# Separating areal and perimeter dark current with two diodes

The dark current of a trench-isolated photodiode has one part that scales with the junction area and another that scales with the length of the trench sidewall. Two diodes of different shape give two equations for these two parts. Applied before and after a hydrogen anneal of the sidewalls, the same equations show which part has changed.

## Premises and conventions

1. Dark current $I$ is the magnitude of the reverse current without light, so $I>0$. Leakage of pads and instrument has been subtracted.
2. Both diodes have the same doping, depth and trench process, and are read at the same temperature and reverse bias.
3. Each diode consists of $N$ equal rectangles connected in parallel, each fully surrounded by trench. $A$ is the total junction area seen from above, and $P$ is the total length of the boundary between silicon and trench, summed over all rectangles.
4. Far from the trench, the current per unit area has the uniform value $J_A$.
5. The sidewall adds a current $\lambda$ per unit length, uniform along the perimeter. Within a distance $w$ of the trench the current per unit area may also exceed $J_A$ by an amount $g(s)$, which depends only on the distance $s$ to the nearest edge. No side of a rectangle is shorter than $2w$.
6. $J_A$, $\lambda$ and $g$ are not negative.

$J_A$ is a current per area, for instance in nA/cm². The perimeter coefficient $J_P$ defined below is a current per length, for instance in pA/cm.

## From the geometry to the current law

Take one rectangle with sides $a$ and $b$ and perimeter $p=2(a+b)$. The points farther than $s$ from every edge form an inner rectangle with sides $a-2s$ and $b-2s$. The area within a distance $s$ of the edge is therefore

$$
S(s)=ab-(a-2s)(b-2s)=ps-4s^2 .
$$

A layer between $s$ and $s+ds$ has the area $S'(s)\,ds=(p-8s)\,ds$. The term $-8s$ arises because the inner rectangle has a shorter perimeter than the outer one.

The current of the rectangle is the uniform part, the sidewall part and the integral of the excess over these layers:

$$
I_{\text{rect}}=J_A\,ab+\lambda p+\int_0^w g(s)\,(p-8s)\,ds .
$$

For $N$ rectangles, $A=Nab$ and $P=Np$. Collecting the terms proportional to $P$ gives

$$
I=J_A A+J_P P-8N\int_0^w s\,g(s)\,ds,
\qquad
J_P=\lambda+\int_0^w g(s)\,ds .
$$

The perimeter coefficient thus contains both the current of the sidewall itself and the excess in the silicon beside it. For $J_P>0$, define the mean distance of the perimeter current from the edge,

$$
\delta=\frac{1}{J_P}\int_0^w s\,g(s)\,ds ,
$$

in which the sidewall current $\lambda$ counts with distance zero. The current law becomes

$$
I=J_A A+J_P\,(P-8N\delta).
$$

The corners therefore act as a reduction of the perimeter by $8\delta$ per rectangle. If all the perimeter current arises at the sidewall, then $g=0$ and $\delta=0$, and the law takes its two-term form

$$
I=J_A A+J_P P .
$$

This form is used from here on. A nonzero $\delta$ is included by putting $P-8N\delta$ in place of $P$; in the formulas that compare the states before and after the anneal, this requires the same $\delta$ in both states.

## Solving the two equations

Label the diodes 1 and 2. Their currents are

$$
I_1=J_A A_1+J_P P_1,
\qquad
I_2=J_A A_2+J_P P_2 .
$$

To eliminate $J_P$, multiply the first equation by $P_2$, the second by $P_1$, and subtract. The terms $J_P P_1P_2$ cancel:

$$
I_1P_2-I_2P_1=J_A\,(A_1P_2-A_2P_1).
$$

To eliminate $J_A$, multiply the second equation by $A_1$, the first by $A_2$, and subtract. The terms $J_A A_1A_2$ cancel:

$$
A_1I_2-A_2I_1=J_P\,(A_1P_2-A_2P_1).
$$

Both right-hand sides contain the determinant

$$
D=A_1P_2-A_2P_1 .
$$

If $D\neq0$, division gives the result:

$$
\boxed{J_A=\frac{I_1P_2-I_2P_1}{D},
\qquad
J_P=\frac{A_1I_2-A_2I_1}{D}}
$$

The units agree with the definitions. The numerator of $J_A$ is current times length and that of $J_P$ is current times area, while $D$ is a length cubed.

## The condition on the two shapes

Let $\rho_k=P_k/A_k$ be the perimeter-to-area ratio of diode $k$. Then

$$
D=A_1A_2\,(\rho_2-\rho_1),
$$

so $D\neq0$ means that the two ratios differ. Dividing each current by its area shows the role of the ratio:

$$
\frac{I_k}{A_k}=J_A+J_P\,\rho_k .
$$

Plotted against $\rho$, the current per area lies on a straight line with slope $J_P$ and intercept $J_A$. Two different values of $\rho$ fix this line:

$$
J_P=\frac{I_2/A_2-I_1/A_1}{\rho_2-\rho_1},
\qquad
J_A=\frac{I_1}{A_1}-J_P\,\rho_1 .
$$

If $\rho_1=\rho_2=\rho$, both diodes measure the same sum $J_A+J_P\rho$. Replacing $J_A$ by $J_A+t\rho$ and $J_P$ by $J_P-t$ leaves both currents unchanged for any $t$, so the readings cannot separate the two parts.

For a diode made of $N$ strips of width $W$ and length $L$,

$$
\rho=\frac{2N(W+L)}{NWL}=2\left(\frac1W+\frac1L\right).
$$

The number of strips cancels. Two arrays with different numbers of the same strip have $D=0$, and a different strip width or length is needed to change $\rho$.

## A check on the readings

Number the diodes so that $\rho_2>\rho_1$, which makes $D>0$. Since $J_A$ and $J_P$ are not negative, both numerators in the boxed result must be at least zero. The first requires $I_2/I_1\le P_2/P_1$ and the second $I_2/I_1\ge A_2/A_1$. Together,

$$
\frac{A_2}{A_1}\le\frac{I_2}{I_1}\le\frac{P_2}{P_1}.
$$

The lower bound is reached when the current is purely areal, the upper bound when it is purely perimetric. A pair of error-free readings outside this interval contradicts the premises.

A pair inside the interval does not prove the law, because two equations with two unknowns leave no equation over. A third diode supplies one: its current must equal $J_AA_3+J_PP_3$ with the coefficients found from the first two.

## Uncertainty of the two coefficients

Let the readings have independent errors with standard deviations $\sigma_1$ and $\sigma_2$, and let the dimensions be known exactly. The boxed result is linear in the currents, with the coefficients

$$
\frac{\partial J_A}{\partial I_1}=\frac{P_2}{D},\quad
\frac{\partial J_A}{\partial I_2}=-\frac{P_1}{D},\quad
\frac{\partial J_P}{\partial I_1}=-\frac{A_2}{D},\quad
\frac{\partial J_P}{\partial I_2}=\frac{A_1}{D}.
$$

For independent errors the variances add with the squares of these coefficients:

$$
\sigma_A^2=\frac{P_2^2\sigma_1^2+P_1^2\sigma_2^2}{D^2},
\qquad
\sigma_P^2=\frac{A_2^2\sigma_1^2+A_1^2\sigma_2^2}{D^2}.
$$

The errors of $J_A$ and $J_P$ are correlated, since both come from the same two readings. Their covariance is the sum of the products of coefficients, each multiplied by the variance of its reading:

$$
\operatorname{cov}(J_A,J_P)=-\frac{A_2P_2\sigma_1^2+A_1P_1\sigma_2^2}{D^2}.
$$

It is negative: an error that raises one coefficient tends to lower the other.

To see what the layout contributes, write $D=A_1P_2(1-\rho_1/\rho_2)$. The variances become

$$
\sigma_A^2=\frac{\sigma_1^2+(P_1/P_2)^2\sigma_2^2}{A_1^2\,(1-\rho_1/\rho_2)^2},
\qquad
\sigma_P^2=\frac{\sigma_2^2+(A_2/A_1)^2\sigma_1^2}{P_2^2\,(1-\rho_1/\rho_2)^2}.
$$

With the ratios $P_1/P_2$ and $A_2/A_1$ and the reading errors held fixed, a larger $A_1$ reduces the error of $J_A$, and a larger $P_2$ reduces that of $J_P$. Both errors grow without bound as $\rho_1/\rho_2$ approaches 1 with $A_1$, $P_2$ and the reading errors fixed.

## Before and after the anneal

Mark values after the anneal with a prime, and let $\Delta$ mean the value after minus the value before. The anneal leaves the dimensions unchanged, so subtracting the current laws gives

$$
\Delta I_k=\Delta J_A\,A_k+\Delta J_P\,P_k .
$$

This has the same form as the original pair of equations. Its solution is therefore

$$
\Delta J_A=\frac{\Delta I_1P_2-\Delta I_2P_1}{D},
\qquad
\Delta J_P=\frac{A_1\Delta I_2-A_2\Delta I_1}{D}.
$$

If the anneal changes the perimeter part alone, then $\Delta J_A=0$ and $\Delta J_P\ne0$, and the changes of current stand in the ratio of the perimeters:

$$
\frac{\Delta I_1}{\Delta I_2}=\frac{P_1}{P_2}.
$$

The fraction of the perimeter coefficient that remains after the anneal is

$$
r=\frac{J_P'}{J_P}=\frac{A_1I_2'-A_2I_1'}{A_1I_2-A_2I_1}.
$$

The determinant has cancelled, and with it both perimeters. If the mean distance $\delta$ is the same before and after, the corner correction changes $D$ by the same factor in both coefficients, so $r$ does not depend on $\delta$ at all.

When the readings before and after have independent errors with the same $\sigma_1$ and $\sigma_2$, the variances of the two extractions add. The standard deviations of $\Delta J_A$ and $\Delta J_P$ are then $\sqrt2\,\sigma_A$ and $\sqrt2\,\sigma_P$.

## Numerical illustration

Consider a model pair of silicon diodes with trench isolation. Diode 1 is a single square with a side of 200 µm. Diode 2 consists of 40 parallel strips, each 4 µm wide and 200 µm long. The dimensions and the readings below are made-up data for this exercise.

| Quantity | Diode 1 | Diode 2 |
|---|---|---|
| Area $A$ in µm² | 40000 | 32000 |
| Perimeter $P$ in µm | 800 | 1.632 × 10⁴ |
| Ratio $\rho$ in 1/µm | 0.0200 | 0.510 |
| Current before anneal in pA | 0.802 | 8.470 |
| Current after anneal in pA | 0.474 | 1.950 |

Each reading has a standard deviation of 0.004 pA, and the errors are independent.

**Check of the readings.** The ratio $I_2/I_1$ is 10.6 before and 4.11 after the anneal. Both values lie between $A_2/A_1=$ 0.800 and $P_2/P_1=$ 20.4, as the premises require.

**Extraction.** With $\delta=0$ the determinant is $D=$ 6.27 × 10⁻⁴ cm³. The boxed result gives the coefficients, and the variance formulas give their standard deviations:

| Coefficient | Before | After | Standard deviation of each |
|---|---|---|---|
| $J_A$ in nA/cm² | 1.006 | 0.985 | 0.010 |
| $J_P$ in pA/cm | 4.993 | 1.002 | 0.003 |

**Effect of the anneal.** The areal coefficient changes by -0.022 nA/cm², with a standard deviation of 0.015 nA/cm². This change is smaller than twice its standard deviation, so at that threshold the readings do not establish a change of the areal part. The perimeter coefficient changes by -3.991 pA/cm, with a standard deviation of 0.005 pA/cm, which is more than ten standard deviations. The remaining fraction is $r=$ 0.201.

The ratio of the current changes agrees with this finding: $\Delta I_1/\Delta I_2$ is 0.0503, against $P_1/P_2=$ 0.0490.

The plot below shows the current per area of both diodes against $\rho$, before and after the anneal, with the line $J_A+J_P\,\rho$ that each pair of readings fixes for $\delta=0$. The two lines nearly meet at $\rho=0$, where they give $J_A$, while the slope $J_P$ is much smaller after the anneal.

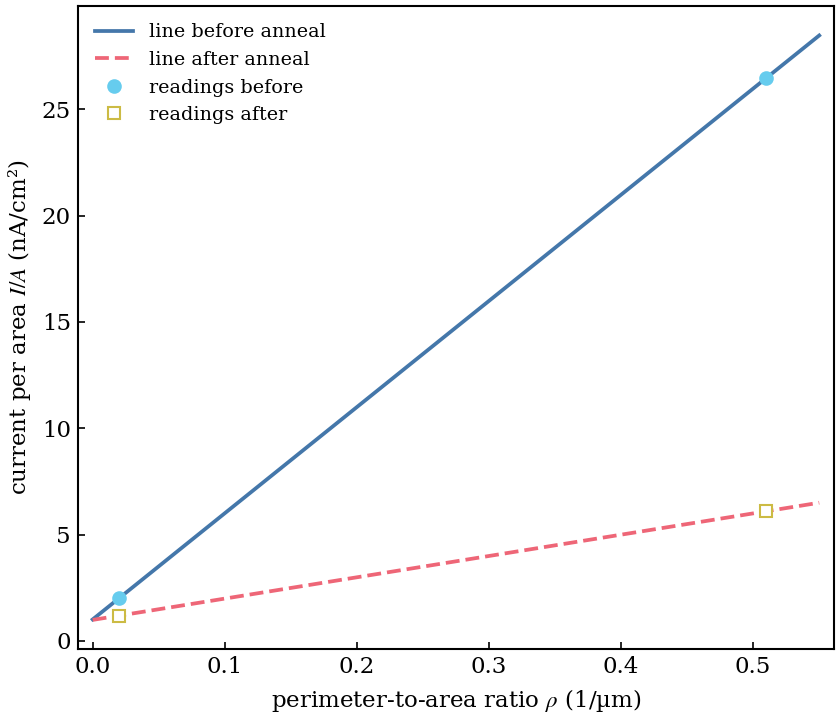

**What the square diode alone would suggest.** Dividing its current by its area gives 2.00 nA/cm² before and 1.19 nA/cm² after the anneal. These quotients equal $J_A+J_P\rho_1$ and include the sidewall. Before the anneal, the perimeter part supplies 49.8 % of the current of this diode; after it, 16.9 %. Read as areal current densities, the quotients would assign to the area a reduction that the two-diode extraction assigns mainly to the perimeter.

**Influence of the corners.** Now let the perimeter current arise at an assumed mean distance $\delta=$ 0.1 µm from the edge, both before and after the anneal. The perimeters are replaced by $P_1-8\delta$ and $P_2-8N_2\delta$, where $N_2$ is the number of strips. The coefficients before the anneal become $J_A=$ 1.005 nA/cm² and $J_P=$ 5.003 pA/cm. The shift of $J_A$ is smaller than its standard deviation from the readings, while the shift of $J_P$ is larger than its own. The remaining fraction is still $r=$ 0.201, because the perimeters cancel from it.

For this model pair, the anneal thus reduces the perimeter coefficient from 4.993 pA/cm to 1.002 pA/cm when $\delta=0$, and the fraction that remains is the same for the assumed nonzero $\delta$.